# Pinched hysteresis and lobe area of an ideal memristor

An ideal charge-controlled memristor whose memristance is strictly monotonic over the charge range covered, driven by a sinusoidal current without a constant part, traces a figure of two lobes in the current–voltage plane. The lobes meet at the origin. If the memristance is linear in charge, $M(q)=M_0+kq$, and the current is $i=I\sin\omega t$, each lobe has the area

$$A=\frac{2|k|I^3}{3\omega}.$$

This page derives the area twice, first from the harmonics of the voltage and then from the charge. It then evaluates the result for a model TiO₂ film.

## Definitions and conventions

The charge $q$ and the flux linkage $\varphi$ are time integrals of current and voltage:

$$\frac{dq}{dt}=i,\qquad \frac{d\varphi}{dt}=v.$$

The element is defined by a single-valued, twice continuously differentiable relation $\varphi=f(q)$. The chain rule gives

$$v=\frac{df}{dq}\frac{dq}{dt}=M(q)\,i,\qquad M(q)=\frac{df}{dq}.$$

Since $M$ is finite, $v=0$ whenever $i=0$. Every passage through zero current is therefore a passage through the origin. This is the pinch.

Further conventions:

- The amplitude $I$ and the angular frequency $\omega=2\pi f_0$ are positive, where $f_0$ is the frequency in hertz.
- The phase is $\theta=\omega t$.
- Charge is counted from $t=0$, when the current passes through zero and rises. Thus $q(0)=0$ and $M_0=M(0)$.
- Current is the horizontal coordinate and voltage the vertical one. Areas enclosed counterclockwise count as positive in a signed area; $A$ denotes the ordinary, non-negative area of one lobe.

Integrating the current gives

$$q=\frac{I}{\omega}(1-\cos\theta).$$

The charge rises from zero to $2I/\omega$ in the first half-cycle and returns to zero in the second. The state is then the same as at the start, so the loop repeats from the first cycle on.

The area is an integral of voltage over current. Its unit is the volt-ampere, which equals the watt.

## Where the slope k comes from: linear drift

Consider a film of thickness $D$, divided into a doped layer of width $s$ and an undoped layer of width $D-s$. Let $R_{\rm on}$ be the resistance of the film when it is doped throughout, and $R_{\rm off}>R_{\rm on}$ its resistance when it is undoped throughout. Each layer is uniform, and the two are in series. With $x=s/D$,

$$M=R_{\rm on}x+R_{\rm off}(1-x).$$

The voltage across the doped layer is $R_{\rm on}(s/D)i$. Dividing by its width $s$ gives the field $R_{\rm on}i/D$. The model lets the boundary move at the drift velocity of the mobile dopants, with mobility $\mu$, and takes positive current as the direction that widens the doped layer:

$$\frac{ds}{dt}=\mu\frac{R_{\rm on}}{D}i
\quad\Longrightarrow\quad
x=x_0+\frac{\mu R_{\rm on}}{D^2}q.$$

Here $x_0$ is the doped fraction at $q=0$. Substitution into $M$ gives a memristance linear in charge, with

$$M_0=R_{\rm on}x_0+R_{\rm off}(1-x_0),\qquad
k=-\frac{\mu R_{\rm on}(R_{\rm off}-R_{\rm on})}{D^2}.$$

The slope is negative because positive charge widens the layer of lower resistance per unit width. The expressions hold while $0\le x\le1$.

## Derivation 1: harmonics and a line integral

**Step 1: split the voltage.** Insert the charge into $v=(M_0+kq)i$:

$$v=\left[M_0+\frac{kI}{\omega}(1-\cos\theta)\right]I\sin\theta.$$

Define the memristance at peak current, $M_c=M_0+kI/\omega$. With $2\sin\theta\cos\theta=\sin2\theta$,

$$v=M_cI\sin\theta-\frac{kI^2}{2\omega}\sin2\theta.$$

The first term is proportional to the current and describes a straight line. The second harmonic opens the line into a loop.

**Step 2: show that a half-cycle bounds one region.** For $0<\theta<\pi$ the current is positive, and the curve starts and ends at the origin. Two different phases in this interval have equal currents if they are $\theta$ and $\pi-\theta$, with $\theta<\pi/2$. Their voltages differ by

$$v(\pi-\theta)-v(\theta)=\frac{kI^2}{\omega}\sin2\theta.$$

For $k\ne0$ this difference is nonzero when $0<\theta<\pi/2$. The half-cycle is therefore a simple closed curve, and Green's theorem applies to it.

**Step 3: integrate around the lobe.** In the chosen orientation the signed area is

$$S_1=-\oint v\,di=-\int_0^\pi v(\theta)\,I\cos\theta\,d\theta.$$

The first harmonic contributes

$$-M_cI^2\int_0^\pi\sin\theta\cos\theta\,d\theta=0.$$

The second harmonic contributes

$$S_1=\frac{kI^3}{2\omega}\int_0^\pi\sin2\theta\cos\theta\,d\theta
=\frac{kI^3}{\omega}\int_0^\pi\sin\theta\cos^2\theta\,d\theta.$$

With $c=\cos\theta$ the last integral becomes $\int_{-1}^{1}c^2\,dc=2/3$, so

$$S_1=\frac{2kI^3}{3\omega}.$$

**Step 4: treat the other lobe.** Replacing $\theta$ by $2\pi-\theta$ changes the sign of both current and voltage. The second lobe is thus the first one reflected through the origin and traversed in the opposite sense. Its signed area is $S_2=-S_1$. The signed area of the whole cycle vanishes, while each lobe has the ordinary area

$$A=|S_1|=\frac{2|k|I^3}{3\omega}.$$

For $k=0$ the curve is a line segment, and the formula gives its zero area. For $k<0$, as in the drift model, the lobe at positive current is traversed clockwise: the voltage is higher while the current rises than while it falls.

## Derivation 2: rays from the origin and the charge

This route uses neither the harmonics nor a line integral. It fills the lobe with rays, each of which belongs to one value of the memristance.

**Step 1: use the memristance as a coordinate.** A point with $i\ne0$ lies on a ray from the origin with slope $m=v/i$. On the loop this slope is $M(q)$. Change coordinates from $(i,v)$ to $(i,m)$ by $v=mi$. The Jacobian determinant is

$$\frac{\partial(i,v)}{\partial(i,m)}=
\begin{vmatrix}1&0\\ m&i\end{vmatrix}=i,$$

so the area element is $|i|\,di\,dm$.

**Step 2: describe the lobe.** Take a half-cycle in which the current is positive between its two zeros. The charge then increases strictly, from $0$ to a final value $Q$. Let $M$ be strictly monotonic on this interval. Each slope between $M(0)$ and $M(Q)$ is then reached once, at one charge and one current. The enclosed region consists of the ray segments from the origin to the loop.

**Step 3: add up the segments.** At fixed slope, integration from zero to the loop current $i$ gives

$$\int_0^i i'\,di'=\frac{i^2}{2}.$$

Summing over the slopes and using $|dm|=|M'(q)|\,dq$,

$$A=\frac12\int_0^Q|M'(q)|\,i^2\,dq.$$

Here $M'(q)=f''(q)$, so the area measures the curvature of the flux–charge relation, weighted with the squared current. Because $dq=i\,dt$, the same area is

$$A=\frac12\int_{\text{half-cycle}}|M'(q)|\,i^3\,dt.$$

**Step 4: express the squared current by the charge.** For the sinusoidal drive let $u=q-I/\omega$, the charge measured from the middle of its range. Then $u=-(I/\omega)\cos\theta$, and

$$i^2=I^2\sin^2\theta=I^2-\omega^2u^2.$$

The current–charge path is an ellipse, and the positive half-cycle covers $-I/\omega\le u\le I/\omega$.

**Step 5: insert the linear memristance.** With $M'(q)=k$,

$$A=\frac{|k|}{2}\int_{-I/\omega}^{I/\omega}(I^2-\omega^2u^2)\,du
=\frac{|k|}{2}\left(\frac{2I^3}{\omega}-\frac{2I^3}{3\omega}\right)
=\frac{2|k|I^3}{3\omega}.$$

In the negative half-cycle the charge runs back over the same interval, with the same $i^2$ at each charge. The area element contains $|i|$, so the second lobe has the same area.

## What the result says

### Collapse at high frequency

Hold $I$, $k$ and $M_0$ fixed. From $v-M_0i=kqi$ and $0\le q\le2I/\omega$ follows

$$|v-M_0i|\le\frac{2|k|I^2}{\omega}.$$

The whole loop approaches the line $v=M_0i$ as $\omega\to\infty$, and each lobe area falls as $1/\omega$. The charge moved per half-cycle shrinks, and with it the change of state.

### Two slopes at the pinch

Differentiating $v=M(q)i$ gives $dv=M\,di+i\,dM$. At the origin the last term vanishes, so the slope of the loop equals the momentary memristance. The upward passage through zero current has slope $M_0$, and the downward passage has slope $M_0+2kI/\omega$. For $k\ne0$ the curve crosses itself there.

### Widest opening

The voltage difference found in Derivation 1 is greatest in magnitude at $\theta=\pi/4$. The widest vertical opening of a lobe is therefore

$$\Delta v_{\max}=\frac{|k|I^2}{\omega}\quad\text{at}\quad i=\frac{I}{\sqrt2}.$$

It follows that $A=\tfrac23I\,\Delta v_{\max}$. A reading of the opening and the current amplitude thus gives the area without separate knowledge of $k$.

### Lobe area and heat

The electrical energy taken up in one half-cycle is an integral over time:

$$E=\int_0^{\pi/\omega}vi\,dt=\frac{I^2}{\omega}\int_0^\pi\left(M_c-\frac{kI}{\omega}\cos\theta\right)\sin^2\theta\,d\theta
=\frac{\pi I^2M_c}{2\omega}.$$

The cosine term integrates to zero. The energy depends on $M_c$ and remains positive for $k=0$ and $M_0>0$, where the lobe area is zero. The lobe area is therefore no measure of the heat per cycle.

## Worked example: a model TiO₂ film

The film is 10 nm thick and carries a sinusoidal current of amplitude 0.1 mA at 1 Hz. The remaining parameters are assumed:

- fully doped resistance $R_{\rm on}$: 100 Ω, assumed
- fully undoped resistance $R_{\rm off}$: 16000 Ω, assumed
- dopant mobility $\mu$: 10⁻¹⁰ cm²/(V s), assumed
- initial doped fraction $x_0$: 0.1, assumed

The numbers below are results of this model, not measured properties of TiO₂.

**Slope and starting value.** The drift formulas give $k$ = −1.59 × 10⁸ Ω/C and $M_0$ = 14410 Ω.

**Check of the range.** The doped fraction is largest at the end of the positive half-cycle:

$$x_{\rm end}=x_0+\frac{2\mu R_{\rm on}I}{D^2\omega}.$$

Its value is 0.418. The boundary stays inside the film, and the linear law holds through the whole cycle.

**Area.** The lobe area is 1.69 × 10⁻⁵ W. The widest opening is 0.253 V, and the energy taken up per half-cycle is 2.97 × 10⁻⁵ J.

Raising the frequency at the same amplitude and initial state gives the following values.

| Frequency (Hz) | $x_{\rm end}$ | $M$ at $x_{\rm end}$ (Ω) | Widest opening (V) | Lobe area (W) |
|---:|---:|---:|---:|---:|
| 1 | 0.418 | 9349 | 0.253 | 1.69 × 10⁻⁵ |
| 10 | 0.132 | 13904 | 0.0253 | 1.69 × 10⁻⁶ |
| 100 | 0.103 | 14359 | 0.00253 | 1.69 × 10⁻⁷ |

The opening and the area fall in inverse proportion to the frequency. The end value of $M$ approaches $M_0$.

At 1 Hz the rising and falling branches enclose two wide lobes that meet at the origin, whereas at 10 Hz they nearly coincide. The plot shows voltage against current for the model film at both frequencies, with the amplitude held at 0.1 mA and the initial doped fraction at 0.1.

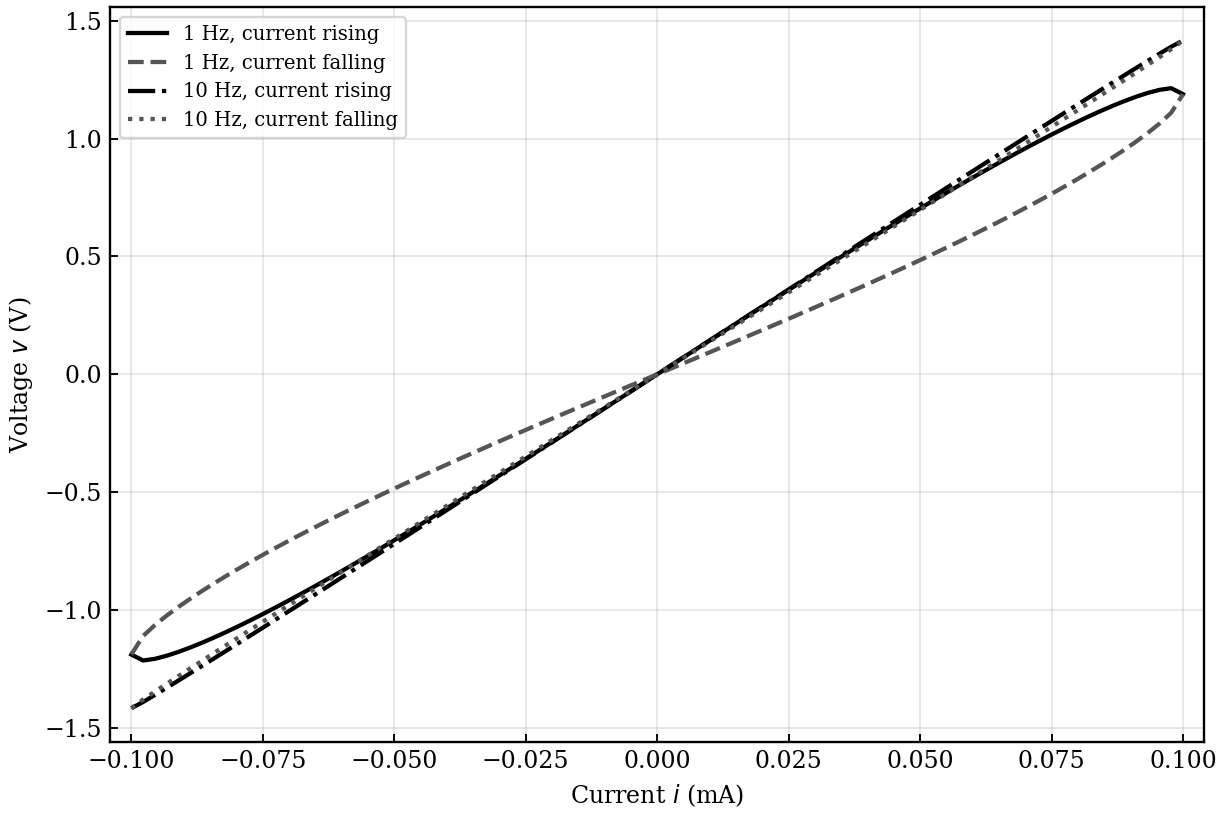

### Lowest frequency and largest lobe

The linear law requires $x_{\rm end}\le1$. Solving for the frequency gives

$$f_0\ge f_{\min}=\frac{\mu R_{\rm on}I}{\pi D^2(1-x_0)}.$$

For the film above, $f_{\min}$ is 0.354 Hz. Since the area falls with frequency, its largest value within the linear range occurs at $f_{\min}$. There $\mu R_{\rm on}I/(D^2\omega)=(1-x_0)/2$, and the area becomes

$$A_{\max}=\frac{(R_{\rm off}-R_{\rm on})(1-x_0)I^2}{3}.$$

This gives 4.77 × 10⁻⁵ W. At given $R_{\rm on}$, $R_{\rm off}$, $x_0$ and $I$, mobility and thickness affect the frequency at which the largest lobe occurs, but not its area.

## Exercise: triangular current

**Question.** The current is a symmetric triangular wave of amplitude $I$ and period $T$, starting from zero and rising. What is the lobe area for $M=M_0+kq$?

**Solution.** The current keeps one sign in each half-cycle, and $M$ is strictly monotonic for $k\ne0$. The time form of Derivation 2 therefore applies. During the first quarter-period $i=4It/T$, and the second quarter contributes equally:

$$A_{\rm tri}=\frac{|k|}{2}\,2\int_0^{T/4}\left(\frac{4It}{T}\right)^3dt=\frac{|k|I^3T}{16}.$$

For the film above at 1 Hz this is 9.94 × 10⁻⁶ W. The sinusoidal result, written with $T=2\pi/\omega$, is $|k|I^3T/(3\pi)$. Since $3\pi<16$, the sinusoidal current gives the larger lobe at equal amplitude and period.

## What each route assumes

**Both routes** assume that the voltage is $M(q)i$ at every instant, with a finite memristance that depends on charge alone. No parallel capacitive current and no series voltage source is included. For the final formula both take a sinusoidal current without a constant part and a memristance linear over the charge range covered. In the drift model this last premise means that the boundary stays inside the film.

**Derivation 1** uses the sinusoidal drive and the linear memristance from its first step, since together they give a voltage with two harmonics. It needs Green's theorem and hence a half-cycle that is a simple closed curve, which Step 2 proves. The signs of its integrals give the sense in which each lobe is traversed.

**Derivation 2** needs a current of one sign between successive zeros and a memristance that is continuously differentiable and strictly monotonic over the charge range. Up to the end of Step 3 it requires neither a sine wave nor a linear memristance. The sine enters in Step 4 and the constant slope in Step 5. The second lobe has the same area if the squared current is the same function of charge on the way back, as it is for the sine.